You read the blue curve's rise above zero as electrons binding to the exciton because sharing the orbitals keeps them apart. Panel (b) tests that directly, since a positive value there means that sharing costs energy. Look at which side of zero the yellow curve lies.

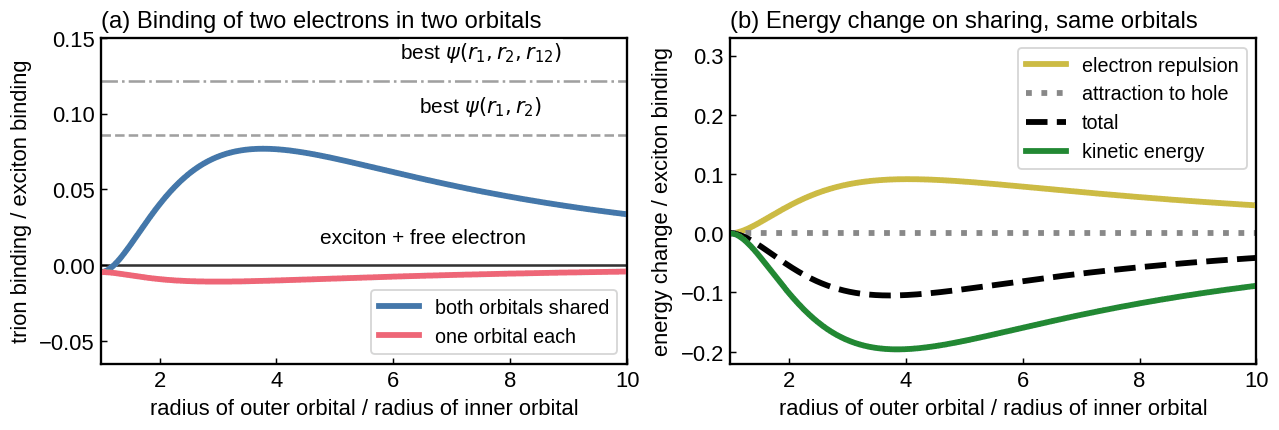

Sharing brings the electrons closer, in the sense that their mean repulsion goes up. What pays for it is the green curve: near a radius ratio of 4, its drop is about twice the yellow rise. The attraction to the hole contributes nothing.

The reason is interference. "One orbital each" puts electron 1 in the inner orbital and electron 2 in the outer. "Shared" adds the swapped arrangement with a plus sign, as is allowed for electrons differing in spin or valley. With orbitals $e^{-ar}$ and $e^{-br}$ of overlap $S$, the kinetic energy changes by

$$\Delta T=-(a-b)^2\,\frac{S^2}{1+S^2},$$

with energy in exciton binding energies and $a,b$ in inverse exciton radii (mean electron–hole distance). Where the two arrangements overlap, the steep and shallow decays blend, and the wave function has less curvature to pay for. For these exponential orbitals, the same interference leaves the mean attraction exactly unchanged.

The formula also explains the shape of the green curve. At ratio 1 the orbitals are identical, so there is nothing to blend. At large ratios $S$ dies away. The gain needs orbitals that differ and still overlap.

One caution before you write "the trion has less kinetic energy". Panel (b) compares the two states *in the same orbitals*. In panel (a), each curve has its overall size optimized separately, so the virial theorem for Coulomb forces makes the kinetic energy equal to 1 + binding. Try it at the blue maximum:

- shared: $1+0.08=1.08$
- one orbital each, at the same ratio: $1-0.01=0.99$

The optimized shared state has *more* kinetic energy. Sharing makes confinement cheaper, the orbitals then contract, and the final energy gain appears as a lower potential energy. Both statements are right; they describe different steps.

Your idea of electrons avoiding each other does matter, in two ways. The first is in–out: with unequal radii, one electron can stay close to the hole while the other is farther out. From ratio 1 to the blue maximum, this lowers the shared state's mean repulsion from 0.83 to 0.61 exciton binding energies. But the salmon state has in–out separation too, and stays unbound. Binding here needs both unequal radii and sharing.

The second is angular: the electrons can favour opposite sides of the hole. That takes dependence on their separation $r_{12}$, which the upper grey line allows and the lower one does not. It adds roughly 0.035 to the binding.

All this is for a variational model with equal masses and pure $1/r$ forces in a plane. In a real monolayer, the sheet's own screening changes the binding fractions, so don't carry these numbers over directly.